An electron is confined to a cylindrical wire of radius 57 Å by a barrier of height $V_0 = 0.39$ eV. In this effective-mass model, its mass is 0.200 free-electron masses in the wire and 0.231 in the barrier. For each trial energy $E$ of the transverse motion, the wave without angular momentum about the axis is started at height 1 and followed outward, with $\psi$ and $\psi'/\text{mass}$ continuous at the wall.

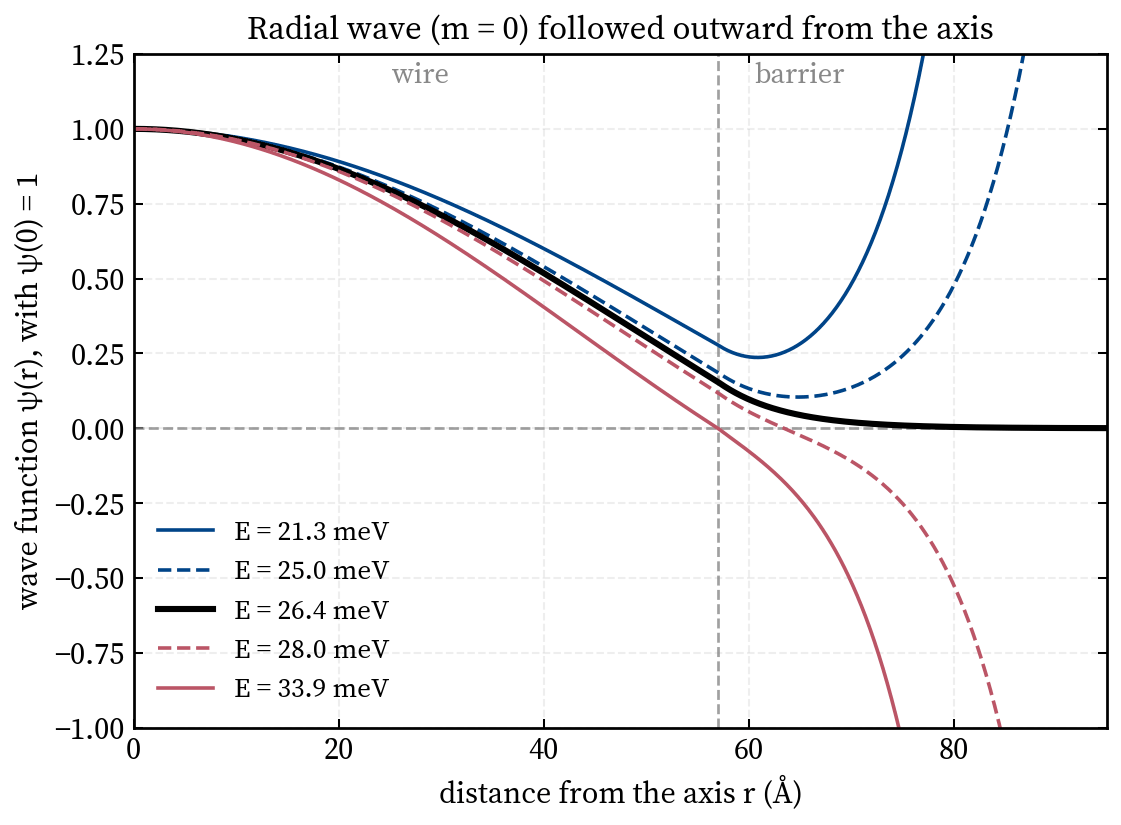

**1. All five curves solve the wave equation and join correctly at the wall. What singles out one of them as a bound state?**

Its behaviour far from the axis. In the barrier, where $E < V_0$, the general solution mixes a decaying part with a growing one. Only the black curve has no growing part, so only it can be normalised.

The other four also carry information. The growing part is positive in the blue curves and negative in the salmon ones. It changes continuously with energy, so it must vanish somewhere between the two dashed curves. Quantisation appears here as a change of sign.

**2. Find where the solid salmon curve crosses zero. Which simpler problem does its inner part solve, and why is the true level lower?**

The position of that zero makes the inner part the ground state of a wire with impenetrable walls. The black curve still has some height at the wall, so it needs less curvature inside, and hence less energy.

How much less can be put as a length. For hard walls $E \propto 1/R^2$, so the black curve's energy would belong to a hard-walled wire of radius

$$57\ \text{Å}\times\sqrt{33.9/26.4} \approx 65\ \text{Å}.$$

Lay a ruler along the black curve just inside the wall and extend it downward: it meets zero at nearly this radius. For the energy, the soft wall acts like a hard one placed about 8 Å farther out.

**3. Suppose the black curve were missing. How could the two dashed curves alone locate the level to about 0.1 meV?**

Compare their heights at $r = 80$ Å, where the growing part dominates both. Close to the level, the amplitude of this part is nearly proportional to the energy error, so a straight line between the two heights, plotted against energy, crosses zero near the level.

The heights are almost equal and opposite, which puts the level near the midpoint, 26.5 meV. The salmon curve lies slightly farther from zero than the blue one, so the estimate moves a little toward the blue energy. That gives 26.4 meV. Two failed trials, read at one radius, are enough.

**4. The level is 26.368 meV, which the legend rounds to 26.4. If you entered exactly 26.400 meV, would you get the black curve back?**

Not all the way to the right edge. The new trial is 0.032 meV too high, while the dashed salmon one is 1.632 meV too high. The ratio is about 1/50, and by the proportionality of question 3 the growing part shrinks by the same factor.

The dashed salmon curve leaves through the bottom of the frame, at $\psi = -1$, near $r = 85$ Å. There the new curve would be at only about $-0.02$, hard to tell from zero. But the growing part increases roughly as $e^{\kappa r}$, with

$$\frac{1}{\kappa} = \frac{\hbar}{\sqrt{2m_b(V_0-E)}} \approx 6.7\ \text{Å},$$

where $m_b$ is the mass in the barrier. Over the remaining 10 Å it gains a factor $e^{10/6.7} \approx 4.4$, and the curve ends near $-0.09$, visibly below the black one.

The same exponential sets the price of going farther. Each additional correct decimal digit in the energy keeps the computed wave close to the true one for only about $6.7\ \text{Å}\times\ln 10 \approx 15$ Å more. An outward calculation with finite precision must therefore eventually diverge, even when its energy is excellent.

A run of the calculation behind this took 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
